# Double exchange inside a Hubbard spiral

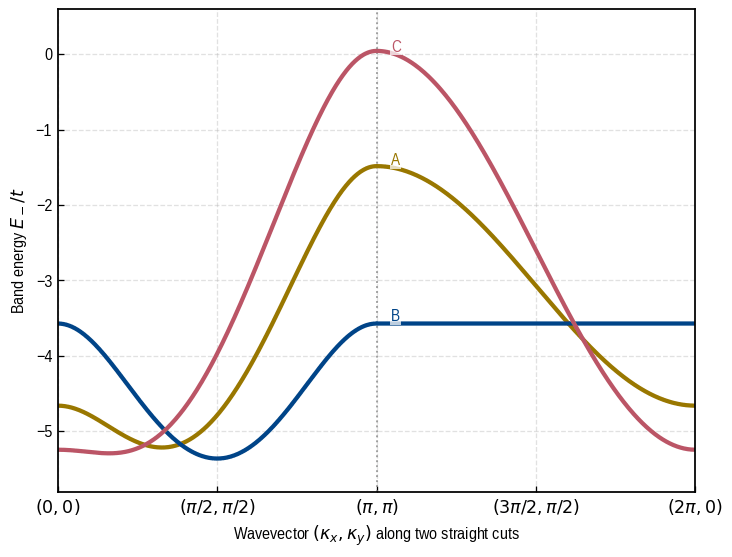

In a double-exchange magnet such as a manganite, strong Hund coupling makes each electron follow the local spins. Hopping between neighbours at angle $\theta$ shrinks from $t$ to $t\cos(\theta/2)$. The curves show the lower band of a square-lattice Hubbard model in Hartree-Fock at $U=8t$, where the electrons create their own spiral. B is the half-filled Néel state; A and C are the best uniform spirals at 12% and 26% hole doping, though phase mixtures have lower energy at both dopings. The wavevector $\boldsymbol\kappa$ is measured in a frame that turns with the spins.

## What carries over: the angle

Right of the dotted line, the band has exactly the double-exchange form,

$$E_-=-\Delta-4t\cos(\theta/2)\cos\kappa_x,$$

where $\Delta$ is the exchange field and $\theta$ the turn per lattice step along $x$ or $y$. The drop from the peak to the right edge is therefore $8t\cos(\theta/2)$.

For C the drop is about $5.3t$, so $\cos(\theta/2)\approx0.66$ and neighbouring spins stand about 97° apart. The same reading on A gives the angle at 12% doping. B has no drop at all: its spins are antiparallel, and hopping along with the local spin is blocked.

## What changes: a finite, self-made field

With an infinitely strong field, the left half would mirror the right. Fold the figure along the dotted line and the halves disagree: every curve runs deeper on the left. There, hopping mixes in the opposite local spin direction, which lowers the filled level. Even B, flat on the right, gains a valley this way.

The field is also no longer a fixed property of an ion. It equals $Um$, with $m$ the ordered spin per site, and at $(3\pi/2,\pi/2)$ the band sits exactly at $-\Delta$. Divide each curve's depth there by $8t$ and you have its moment. Going from B through A to C, doping reduces the moment as well as the angle.